# Appendix: Limits and scaling of oxide reduction into an alloy or compound

## A.1 Premises and dimensionless groups

A stoichiometric oxide $\mathrm{MO}_z$ at unit activity is in equilibrium with ideal gases and with a metallic phase in which M has activity $a$, referred to pure solid M. The metallic phases dissolve neither oxygen nor hydrogen, and no other oxide forms. Interface energies and the pressure dependence of the solids' chemical potentials are omitted. The standard pressure is $p^\circ$ = 100 kPa.

The dissociations

$$\mathrm{MO}_z\to\mathrm M+\tfrac z2\,\mathrm O_2,\qquad \mathrm{H_2O}\to\mathrm H_2+\tfrac12\,\mathrm O_2$$

have standard Gibbs energies $H_d-TS_d$ and $H_w-TS_w$, with constant enthalpies and entropies. Molar energies enter the equilibrium conditions through their ratio to $RT$, and pressures through their ratio to $p^\circ$. Call the two reduced Gibbs energies $g_d$ and $g_w$, and let $r=p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}$. The law of mass action gives

$$a\,(p_{\mathrm O_2}/p^\circ)^{z/2}=e^{-g_d},\qquad (p_{\mathrm O_2}/p^\circ)^{1/2}=r\,e^{-g_w}.$$

Eliminating oxygen yields, for $\mathrm{MO}_z+z\,\mathrm H_2\to\mathrm M+z\,\mathrm{H_2O}$,

$$a\,r^z=K,\qquad \ln K=zg_w-g_d=-\frac{\Delta H}{RT}+\frac{\Delta S}{R},\tag{1}$$

where $\Delta H=H_d-zH_w$ and $\Delta S=S_d-zS_w$. Each side carries $z$ moles of gas, so the total pressure drops out. The reaction Gibbs energy is $RT\ln(ar^z/K)$; the equilibrium $r$ is therefore the upper limit for reduction. With the subscript 0 marking equilibrium at $a=1$,

$$\Gamma\equiv\frac{r}{r_0}=a^{-1/z},\qquad \frac{p_{\mathrm O_2}}{p_{\mathrm O_2,0}}=a^{-2/z}=\Gamma^2.\tag{2}$$

The gain $\Gamma$ is independent of the stability of the oxide.

## A.2 Activity and oxygen content

With $\lambda=-\ln a$, the gain $\Gamma=e^{\lambda/z}$ depends on the single group $\lambda/z$. For $\lambda\ll z$, that is, for nearly pure metal or large $z$,

$$\Gamma=1+\frac{\lambda}{z}+\frac{\lambda^2}{2z^2}+\dots$$

The crossover to large gains lies at $\lambda=z$, or $a=e^{-z}$. Each decade lost in $a$ adds $1/z$ decades to $r$ and $2/z$ decades to $p_{\mathrm O_2}$.

The fraction of hydrogen converted to water, $f=r/(1+r)$, has a second crossover, at $a=K$:

$$f\simeq\begin{cases}(K/a)^{1/z}\left[1-(K/a)^{1/z}\right], & (K/a)^{1/z}\ll1,\\[2pt] 1-(a/K)^{1/z}, & (K/a)^{1/z}\gg1.\end{cases}$$

In the first regime the conversion grows in proportion to $\Gamma$; in the second it saturates.

## A.3 Composition: solution and compound

Let M be titanium, taken up by platinum. Model the alloy as a regular solution with Ti fraction $x$ and constant interaction energy $\Omega\le0$. With $\omega=\Omega/RT$,

$$\ln a=\ln x+\omega(1-x)^2,\qquad \ln a_{\mathrm{Pt}}=\ln(1-x)+\omega x^2.\tag{3}$$

For $x\ll1$ and $|\omega|x\ll1$, equation (2) becomes

$$\Gamma\simeq(xe^{\omega})^{-1/z}\left(1+\frac{2\omega x}{z}\right).$$

The gain diverges as $x\to0$, so any finite $r$ permits some reduction into pure platinum.

Treat Pt₃Ti as a line compound, formed from the pure solids with Gibbs energy $-H_c$ per mole of formula units and no entropy change. With $b=H_c/RT$, its presence requires $a\,a_{\mathrm{Pt}}^3=e^{-b}$. By (3), the solution saturates at a fraction $x_s$ obeying

$$\ln x_s+3\ln(1-x_s)+\omega(1-2x_s+4x_s^2)=-b.\tag{4}$$

The derivative of the left side is $(1-4x_s)\{1/[x_s(1-x_s)]-2\omega\}$, which is positive below $x_s=1/4$. One root therefore lies in that interval, provided $b+3\omega/4>\ln(4^4/3^3)$. Expanding (4) for small $x_s$ and $|\omega|x_s$ gives

$$x_s\simeq x_0\left[1+(3+2\omega)x_0\right],\qquad x_0=e^{-b-\omega}.\tag{5}$$

For overall Ti fractions between $x_s$ and $1/4$, solution and compound coexist and the activity stays on a plateau, marked by an asterisk:

$$\Gamma_*=e^{b/z}a_{\mathrm{Pt}}^{3/z}\simeq e^{b/z}\left(1-\frac{3x_s}{z}\right).\tag{6}$$

Since $a_{\mathrm{Pt}}<1$, the value $e^{b/z}$ bounds the plateau gain from above. The dilute power law meets this bound at $x=x_0$, the crossover in composition.

## A.4 Temperature and dryness

Take $H_c+\Omega>0$. Then $x_0=\exp[-(H_c+\Omega)/RT]$ and $\omega x_0$ vanish as $T\to0$, and $\ln\Gamma_*$ approaches $H_c/zRT$. Let $T_\times$ be the temperature at which the expansion parameter $|3+2\omega|x_0$ of (5) first reaches unity. Provided the compound still exists there, that is, $b+3\omega/4>\ln(4^4/3^3)$ at $T_\times$, the low-temperature regime ends at this crossover. Above it, (4) is to be solved in full for as long as that inequality holds.

Now hold the gas at a fixed $r$ and define $D=\Delta S-zR\ln r$. Take $D>0$ and $0<H_c<\Delta H$. By (1), pure metal forms above $T_0=\Delta H/D$. Inserting $\ln a\simeq-b+3x_s$ instead gives the threshold for forming the compound:

$$T_*\simeq T_1\left(1+\frac{3Rx_s}{D}\right),\qquad T_1=T_0\left(1-\frac{H_c}{\Delta H}\right),\tag{7}$$

with $x_s$ taken at the threshold. At leading order the fractional lowering, $H_c/\Delta H$, is independent of the gas.

For $\Delta S>0$, put $L=-\ln r$ and $L_\times=\Delta S/zR$, so that $D=zR(L+L_\times)$. Then

$$T_1\simeq\begin{cases}\dfrac{\Delta H-H_c}{\Delta S}\left(1-\dfrac{L}{L_\times}\right), & |L|\ll L_\times,\\[8pt] \dfrac{\Delta H-H_c}{zRL}\left(1-\dfrac{L_\times}{L}\right), & L\gg L_\times.\end{cases}$$

The crossover lies at $r_\times=e^{-L_\times}$. In much drier gas the threshold falls as the inverse logarithm of the water ratio.

## A.5 Hydrogen supply

Enclose excess oxide with $N$ moles of pure platinum and $n$ moles of initially dry hydrogen. Let $\xi$ moles of oxide be reduced, with all the released oxygen counted as water. The groups are $\nu=n/N$ and $y=\xi/N$. The balances give $r=zy/(\nu-zy)$, equivalent to $y=\nu f/z$, and $x=y/(1+y)$ in the unsaturated solution. For small $y$ and $|\omega|y$, equation (3) reads $\ln a\simeq\ln y+\omega-(1+2\omega)y$. Define $\nu_1=zKe^{-\omega}$.

**Scarce hydrogen.** For $\nu\ll\nu_1$ the activity is far below $K$ and conversion is nearly complete:

$$y\simeq\frac{\nu}{z}\left[1-\left(\frac{\nu}{\nu_1}\right)^{1/z}\right].$$

**Dilute solution, dry gas.** For $zy\ll\nu$, equation (1) becomes

$$(z+1)\ln y+\left(\frac{z^2}{\nu}-1-2\omega\right)y\simeq\ln K-\omega+z\ln\frac{\nu}{z}.$$

One iteration gives

$$y\simeq y_0\left[1+\frac{y_0}{z+1}\left(1+2\omega-\frac{z^2}{\nu}\right)\right],\qquad y_0=\frac{(\nu_1\nu^z)^{1/(z+1)}}{z}.\tag{8}$$

The leading term meets $\nu/z$ at $\nu=\nu_1$.

**Plateau.** Once the compound is present, $y=\nu f_*/z$ is linear again. This regime begins at $y=x_s/(1-x_s)$ and ends at $y=1/3$, where the platinum-rich solution is used up. The corresponding supplies are

$$\nu_2=\frac{z\,x_s}{(1-x_s)f_*},\qquad \nu_3=\frac{z}{3f_*}.$$

For $r_*\ll1$ and a dilute saturated solution, $\nu_2/\nu_1\simeq r_*^{-(z+1)}$, so the intermediate regime is wide. For TiO₂ the exponent of $y$ against $\nu$ runs through $1$, $2/3$ and $1$.

How much of the hydrogen is turned into water at a given supply? The plot shows the conversion $f=zy/\nu$ from (1), (3) and (4) for the TiO₂ model of A.6 at 900 K, together with the leading term of (8), $f\simeq(\nu_1/\nu)^{1/3}$. Conversion is nearly complete well below $\nu_1$, follows this power law over most of the range between $\nu_1$ and $\nu_2$, and stays at $f_*$ = 0.00578 once the compound fixes the activity.

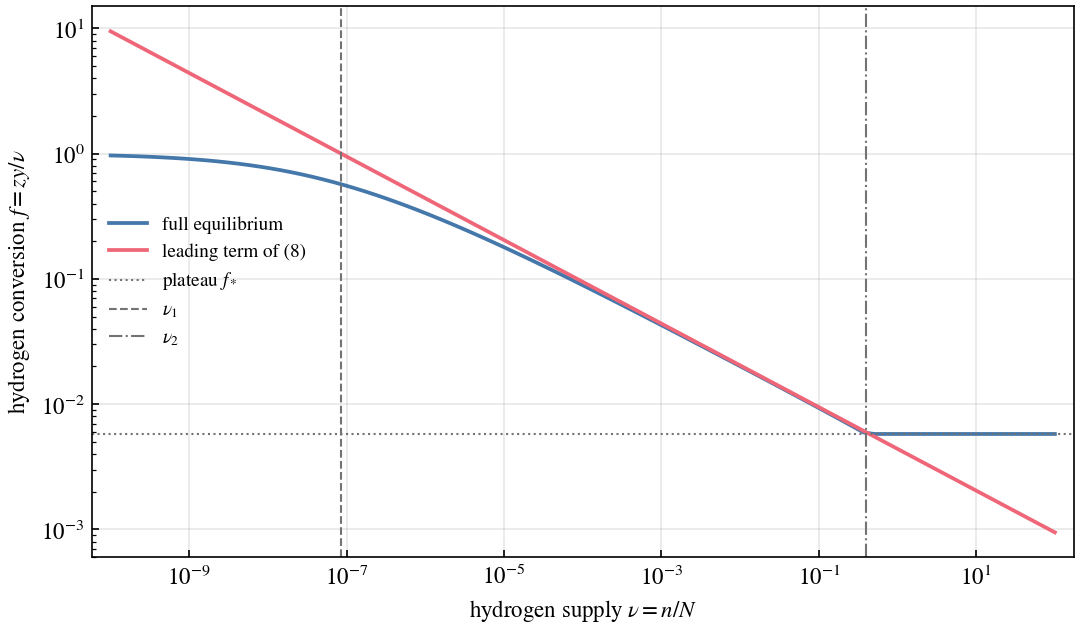

## A.6 Numbers for a model of TiO₂ beside platinum

Set $z=2$ and assume the following round parameters. All results below belong to this model.

| Process | Assumed parameters |
|---|---|
| Oxide dissociation | $H_d$ = 940 kJ/mol, $S_d$ = 180 J/(mol K) |
| Water dissociation | $H_w$ = 250 kJ/mol, $S_w$ = 55 J/(mol K) |
| Compound formation | $H_c$ = 300 kJ/mol |
| Mixing | $\Omega$ = −250 kJ/mol |

At 900 K the groups are $b$ = 40.1 and $\omega$ = −33.4. Equation (4) gives $x_s$ = 0.00116, against 0.00115 from (5); the crossover $T_\times$ is 1743 K. The equilibria are:

| Quantity | Pure Ti | Pt with Pt₃Ti |
|---|---|---|
| $a$ | 1 | 3.89 × 10⁻¹⁸ |
| $p_{\mathrm O_2}$ (Pa) | 7.03 × 10⁻⁴¹ | 1.81 × 10⁻²³ |
| $r$ | 1.15 × 10⁻¹¹ | 0.00582 |

The permitted water ratio rises by $\Gamma_*$ = 5.07 × 10⁸ and the oxygen pressure by 2.57 × 10¹⁷. The gain lies 0.18 % below the bound $e^{b/2}$. With $K$ = 1.32 × 10⁻²², the plateau satisfies $K\ll a\ll e^{-2}$: the gain is large, yet the conversion is unsaturated.

A gas with $r$ = 1 × 10⁻⁶ lies on the dry side of $r_\times$ = 0.0149. Its threshold falls from $T_0$ = 1468 K to $T_1$ = 467 K, and the relative correction in (7) is 2.1 × 10⁻⁷.

At 900 K the supply crossovers are $\nu_1$ = 8.52 × 10⁻⁸, $\nu_2$ = 0.403 and $\nu_3$ = 115. For $\nu$ = 0.01, the leading term is $y_0$ = 1.021 × 10⁻⁴ and (8) gives 1.005 × 10⁻⁴; the numerical solution of (1) with (3) is 1.005 × 10⁻⁴.

The rutile cell holds two formula units and has the compiled lattice constants $a_L$ = 4.59308 Å and $c_L$ = 2.95889 Å (Burdett 1987). A film of thickness $d$ = 10 nm thus contains $\xi=2d/(N_Aa_L^2c_L)$ = 5.32 × 10⁻⁴ mol/m² of titanium. Reducing it in the closed system takes $n=z\xi/f$ of hydrogen, which is 9.27 × 10⁷ mol/m² if pure titanium forms. With a platinum amount between $3\xi$ and $\xi(1-x_s)/x_s$, the final state lies on the plateau and the requirement falls to 0.184 mol/m².